# Sign and size of the mass step in a conversion reaction

## Statement

A gas converts a solid into another solid according to a balanced reaction in which $n_{\rm old}$ formula units of the old solid give $n_{\rm new}$ formula units of the new one. All other reactants and products are gases. Let the old solid have mass density $\rho$ and let it be consumed to a depth $h$, measured in the old solid. The mass per area of the sample then changes by

$$\Delta\sigma=\rho h\,(r-1),\qquad r=\frac{n_{\rm new}M_{\rm new}}{n_{\rm old}M_{\rm old}}, \tag{1}$$

where $M_{\rm old}$ and $M_{\rm new}$ are the masses of one formula unit. A positive $\Delta\sigma$ is a gain.

If both solids are oxides, all oxygen of the converted layer stays in the solid and the gas adds none, the sign follows from the cations alone. With $m$ the atomic mass of a cation, $z$ its oxidation number and $q=m/z$,

$$r-1=\frac{2\,(q_{\rm new}-q_{\rm old})}{m_{\rm O}+2q_{\rm old}}. \tag{2}$$

The sample gains mass if $q_{\rm new}>q_{\rm old}$ and loses mass if $q_{\rm new}<q_{\rm old}$.

For conversion to Al₂O₃ by trimethylaluminium, Al(CH₃)₃, where $q_{\rm new}=m_{\rm Al}/3=$ 8.99 amu, this gives:

| Old solid | $q_{\rm old}$ (amu) | $r$ | Mass step relative to the converted mass $\rho h$ |
|---|---|---|---|
| SiO₂ | 7.02 | 1.131 | gain of 13.1 percent |
| ZnO | 32.7 | 0.4176 | loss of 58.2 percent |

The atomic masses used are 1.008 amu for H, 12.011 amu for C, 15.999 amu for O, 26.982 amu for Al, 28.085 amu for Si and 65.38 amu for Zn.

## Premises

1. The surface is planar, and its area is fixed during the reaction.
2. The old solid has uniform density $\rho$ and uniform composition.
3. The converted material consists of the new solid alone. Gaseous products leave completely, and no reactant or ligand stays behind. Step 6 relaxes this premise.
4. No solid is removed or deposited by any other reaction during the step.
5. For equation (2), each oxide contains one kind of cation with one oxidation number, oxygen has oxidation number $-2$, the oxygen of the converted layer is retained in full, and none is added from the gas.

## Proof

### Step 1: the mass balance of the solid

The old solid consumed per area has mass $\rho h$. It contains

$$N_{\rm old}=\frac{\rho h}{M_{\rm old}}$$

formula units per area. The balanced reaction turns them into

$$N_{\rm new}=\frac{n_{\rm new}}{n_{\rm old}}\,N_{\rm old}$$

formula units of the new solid. By premises 3 and 4 nothing else changes on the sample, so

$$\Delta\sigma=N_{\rm new}M_{\rm new}-N_{\rm old}M_{\rm old}
=\rho h\left(\frac{n_{\rm new}M_{\rm new}}{n_{\rm old}M_{\rm old}}-1\right).$$

This is equation (1). The density of the new solid does not enter, because the reaction fixes the number of its formula units and not its volume.

A sharp boundary between the two solids is not needed. Let $y$ label a plane by its depth in the original solid, and let a fraction $x(y)$ of the material at that plane be converted. The slice of original thickness $dy$ contributes $\rho\,x(y)\,(r-1)\,dy$. The sum over all slices is equation (1) with

$$h=\int x(y)\,dy .$$

A fraction that falls linearly from 1 at the surface to 0 at depth $L$, for example, counts as $h=L/2$.

### Step 2: retained oxygen fixes the coefficients

Write each oxide with one cation per formula unit, as $\mathrm{MO}_{z/2}$. Electroneutrality requires this composition, since one cation of oxidation number $z$ balances $z/2$ oxygen atoms. The mass of oxide per oxygen atom is therefore

$$\frac{m+\tfrac{z}{2}m_{\rm O}}{z/2}=m_{\rm O}+\frac{2m}{z}=m_{\rm O}+2q .$$

By premise 5 the converted layer holds the same number of oxygen atoms before and after the reaction. The ratio of its masses is thus the ratio of the masses per oxygen atom:

$$r=\frac{m_{\rm O}+2q_{\rm new}}{m_{\rm O}+2q_{\rm old}} . \tag{3}$$

Writing a formula unit with several cations, such as Al₂O₃ in place of AlO$_{3/2}$, multiplies $M$ by an integer and divides $n$ by the same integer. The product $nM$ and the ratio $r$ are unchanged.

### Step 3: the sign

Subtracting 1 from equation (3) gives

$$r-1=\frac{(m_{\rm O}+2q_{\rm new})-(m_{\rm O}+2q_{\rm old})}{m_{\rm O}+2q_{\rm old}},$$

which is equation (2). Its denominator is positive, so the sign of the step is that of $q_{\rm new}-q_{\rm old}$.

The relative mass step $r-1$ falls through zero at $q_{\rm old}=q_{\rm new}$, passing from gain to loss as $q_{\rm old}$ increases. The curve shows equation (2) for conversion to Al₂O₃, with $q_{\rm new}$ fixed at 8.99 amu. SiO₂ lies a little to the left of the crossing and ZnO far to the right.

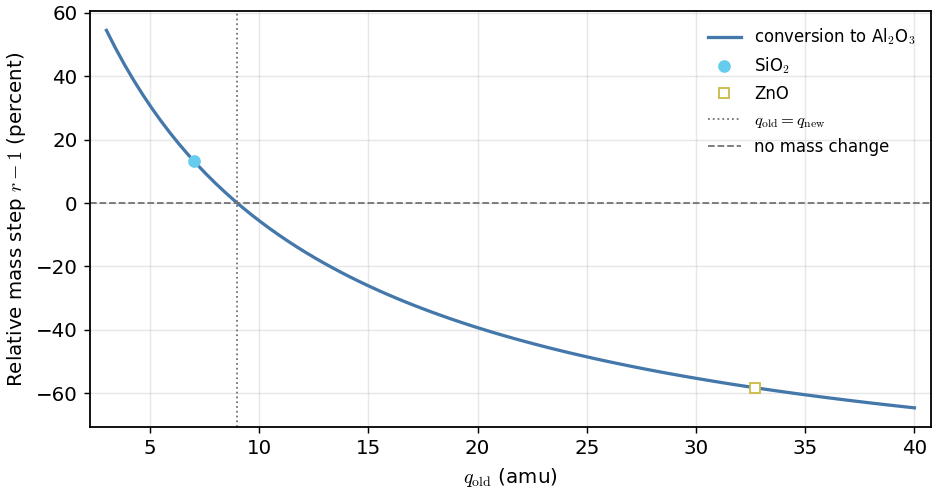

The comparison concerns mass per unit of oxidation number, not mass per atom. An aluminium atom is lighter than a silicon atom, yet its conversion of SiO₂ produces a gain: three silicon atoms are replaced by four aluminium atoms, since both sets balance six oxygen atoms.

Equation (3) also bounds the loss. Because $q_{\rm new}>0$,

$$1-r<\frac{2q_{\rm old}}{m_{\rm O}+2q_{\rm old}} .$$

The right-hand side is the mass fraction of the cation in the old oxide. The loss stays below this fraction because the oxygen remains and new cations are added.

### Step 4: the two reactions with trimethylaluminium

Take the volatile products to be Si(CH₃)₄ and Zn(CH₃)₂. For one formula unit of SiO₂, let $u$ molecules of Al(CH₃)₃ be consumed, and let $v$ units of Al₂O₃ and $w$ molecules of Si(CH₃)₄ be formed. The balances of aluminium, oxygen and methyl groups are

$$u=2v,\qquad 2=3v,\qquad 3u=4w .$$

They give $v=2/3$, $u=4/3$ and $w=1$. The last value also satisfies the silicon balance. Multiplication by 3 yields

$$3\,\mathrm{SiO_2}+4\,\mathrm{Al(CH_3)_3}\rightarrow 2\,\mathrm{Al_2O_3}+3\,\mathrm{Si(CH_3)_4}. \tag{4}$$

For ZnO the corresponding balances are $u=2v$, $1=3v$ and $3u=2w$, with $w$ now counting Zn(CH₃)₂. They give $v=1/3$, $u=2/3$ and $w=1$, and hence

$$3\,\mathrm{ZnO}+2\,\mathrm{Al(CH_3)_3}\rightarrow \mathrm{Al_2O_3}+3\,\mathrm{Zn(CH_3)_2}. \tag{5}$$

The mass ratios are therefore

$$r_{\rm SiO_2}=\frac{2M_{\rm Al_2O_3}}{3M_{\rm SiO_2}},\qquad
r_{\rm ZnO}=\frac{M_{\rm Al_2O_3}}{3M_{\rm ZnO}} .$$

With the atomic masses above they take the values in the table.

The gases give the same result independently. Conservation of mass requires the gain of the solid to equal the mass of the gas consumed minus the mass of the gas released. In reaction (4), twelve methyl groups arrive and twelve leave, so their masses cancel. Per three units of SiO₂ the net gain is

$$4M_{\rm Al(CH_3)_3}-3M_{\rm Si(CH_3)_4}=4m_{\rm Al}-3m_{\rm Si},$$

which is 23.7 amu. In reaction (5), six methyl groups arrive and six leave. The solid changes by $2m_{\rm Al}-3m_{\rm Zn}$ per three units of ZnO, a loss of 142 amu. Division by $3M_{\rm SiO_2}$ and $3M_{\rm ZnO}$, respectively, reproduces $r-1$.

### Step 5: which layer the percentage refers to

Let the new layer have thickness $d$ and density $\rho_{\rm new}$. Its mass per area is

$$\rho_{\rm new}d=r\rho h .$$

Substitution into equation (1) gives

$$\Delta\sigma=\rho_{\rm new}d\left(1-\frac1r\right). \tag{6}$$

The same step thus has a different percentage when it is referred to the new layer. For SiO₂ the gain is 11.6 percent of the mass of the Al₂O₃ formed. For ZnO the loss is 139 percent of the mass of the Al₂O₃ formed. The depth $h$ in equation (1) must accordingly be the depth of old solid consumed, and not the thickness of new solid produced.

### Step 6: residues and the inferred depth

Suppose that adsorbed reactant or ligands of mass $a$ per area remain after the step, in addition to the new solid. The measured change is then

$$\Delta\sigma=\rho h(r-1)+a .$$

If the residue is left out of account, equation (1) assigns to this reading the apparent depth

$$h_{\rm app}=\frac{\Delta\sigma}{\rho(r-1)}=h+\frac{a}{\rho(r-1)} .$$

A residue makes the depth appear too large when conversion brings a gain, and too small when it brings a loss. The factor $1/|r-1|$ multiplies the error $a/\rho$. It is 7.61 for SiO₂ and 1.72 for ZnO, so the same $a/\rho$ disturbs the inferred depth more strongly on SiO₂.

### Step 7: the sum over conversion and removal

Let a second step remove the whole converted layer and nothing else. It changes the areal mass by $-r\rho h$. The two steps together give

$$\rho h(r-1)-r\rho h=-\rho h . \tag{7}$$

The ratio $r$ cancels. A gain during conversion is therefore compatible with net etching, and under these premises the net loss measures the depth of old solid consumed.

## Translation into a frequency step

Model the resonator of a quartz crystal microbalance as an elastic plate of thickness $t$, density $\rho_q$ and shear modulus $\mu$, vibrating in thickness shear. One face is free. The other carries a rigid load of mass $\sigma$ per area that moves with the face. Temperature and gas pressure are the same before and after the reaction, and damping is left out.

For angular frequency $\omega$, the displacement amplitude $U(y)$ obeys

$$\mu U''=-\rho_q\omega^2U .$$

The free face at $y=0$ requires $U'(0)=0$. Hence $U=\cos ky$, up to a constant factor, with $\omega^2=\mu k^2/\rho_q$. At $y=t$ the plate exerts the traction $-\mu U'$ on the load, whose acceleration amplitude is $-\omega^2U$. Newton's second law gives

$$\mu U'(t)=\sigma\omega^2U(t).$$

Inserting $U$ and setting $\theta=kt$, $m_q=\rho_qt$ and $s=\sigma/m_q$ leads to

$$\tan\theta=-s\theta . \tag{8}$$

The fundamental mode has $\theta=\pi$ at $s=0$. Since $\omega$ is proportional to $k$, its frequency is $f=f_0\theta/\pi$, with $f_0$ the frequency of the unloaded plate.

Differentiating $s=-\tan\theta/\theta$ and eliminating the tangent with equation (8) gives

$$\frac{d\theta}{ds}=-\frac{\theta}{1+s+s^2\theta^2}. \tag{9}$$

The derivative is negative for every $s\ge 0$ on this branch, so a mass gain lowers the frequency and a mass loss raises it. For $s\ll1$ the derivative tends to $-\pi$. To leading order in the load,

$$\Delta f=-f_0\,\frac{\Delta\sigma}{m_q}
=-f_0\,\frac{\rho h}{m_q}\,(r-1). \tag{10}$$

Equation (10) is the Sauerbrey relation applied to the conversion step. Conversion to Al₂O₃ by trimethylaluminium thus lowers the frequency of a resonator coated with SiO₂ and raises that of one coated with ZnO.

## Numerical illustration: a microbalance coated with SiO₂

A model resonator has an assumed unloaded frequency $f_0$ of 6 MHz and an assumed plate mass $m_q$ of 73 mg/cm². One face carries 20 nm of SiO₂ with an assumed density of 2.2 g/cm³, and this coating is the whole load before the dose. Trimethylaluminium converts the SiO₂ to a depth of 0.5 nm and leaves no residue.

1. The converted SiO₂ has the areal mass $\rho h=$ 110 ng/cm².
2. The Al₂O₃ that replaces it has the areal mass $r\rho h=$ 124 ng/cm².
3. The difference is a gain of 14.4 ng/cm², or 13.1 percent of the converted mass.
4. By equation (10) the frequency falls by 1.19 Hz.

Solving equation (8) numerically for the loads before and after the dose gives a fall of 1.19 Hz, which agrees with the linear result within 1 percent.

If the Al₂O₃ is then removed completely and the remaining SiO₂ is left untouched, the areal mass falls by the amount in line 2. The net change over both steps is a loss of 110 ng/cm², equal to the mass of SiO₂ consumed. The model resonator therefore registers a gain during conversion and a net loss over the two steps.